We want a layer that stops electrons of a chosen energy, and the budget is 13.8 nm of barrier material. It can be grown as one block or cut into six slices. The calculation below follows a single electron at normal incidence, without scattering, with masses and barrier height close to those of InGaAs wells and InP barriers.

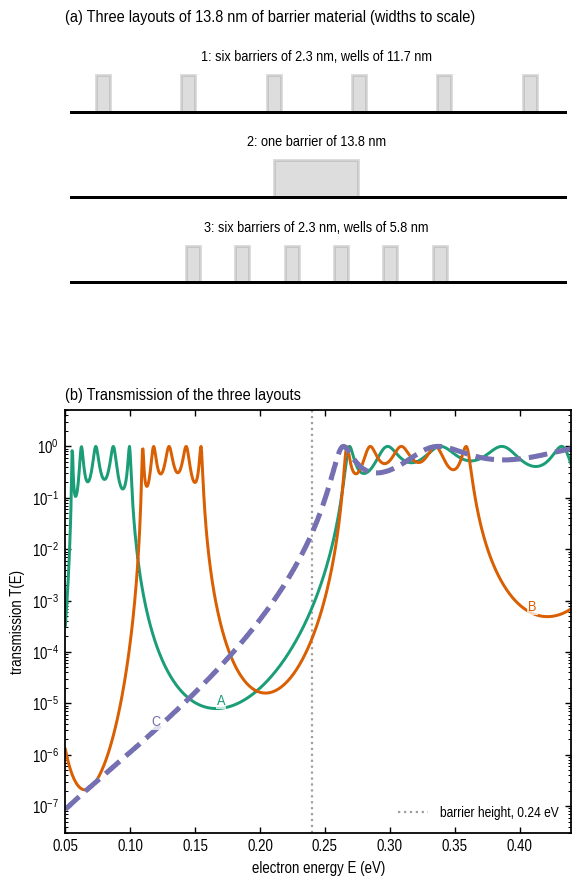

The dashed curve C is the solid block. B belongs to the wide wells of layout 1: its upturn at the left edge is the flank of a lower group of transmission peaks, off the plot. A is layout 3.

**Which layout blocks best?** Follow the lowest curve from 0.08 eV to the right.

- **Solid block:** best until C crosses A.
- **Narrow wells:** best from there until A crosses B.
- **Wide wells:** best from that second crossing up to the barrier height, and again near 0.42 eV, where the electron has enough energy to pass over every barrier.

The last case is pure interference. At 0.42 eV the electron's wavelength is about 9.3 nm in a well and 10.2 nm over a barrier. One period of layout 1 therefore holds $11.7/9.3 + 2.3/10.2 \approx 1.48$ wavelengths. The round trip is close to three, so reflections from successive periods add up. Layout 3 holds about 0.85 per period, and its reflections do not.

**Next calculation.** Interference needs regular spacing, and growth is never perfect. We will recompute layouts 1 and 3 for 200 stacks each, with every well width varied at random by up to 0.3 nm, about one atomic layer.

The energy to watch is 0.17 eV, where the gap between A and C is less than a factor of ten. If nine in ten stacks of layout 3 still transmit less than the block, we grow layout 3 for that energy; otherwise we grow the block. At 0.42 eV layout 1 has far more margin, so we expect it to keep its place.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
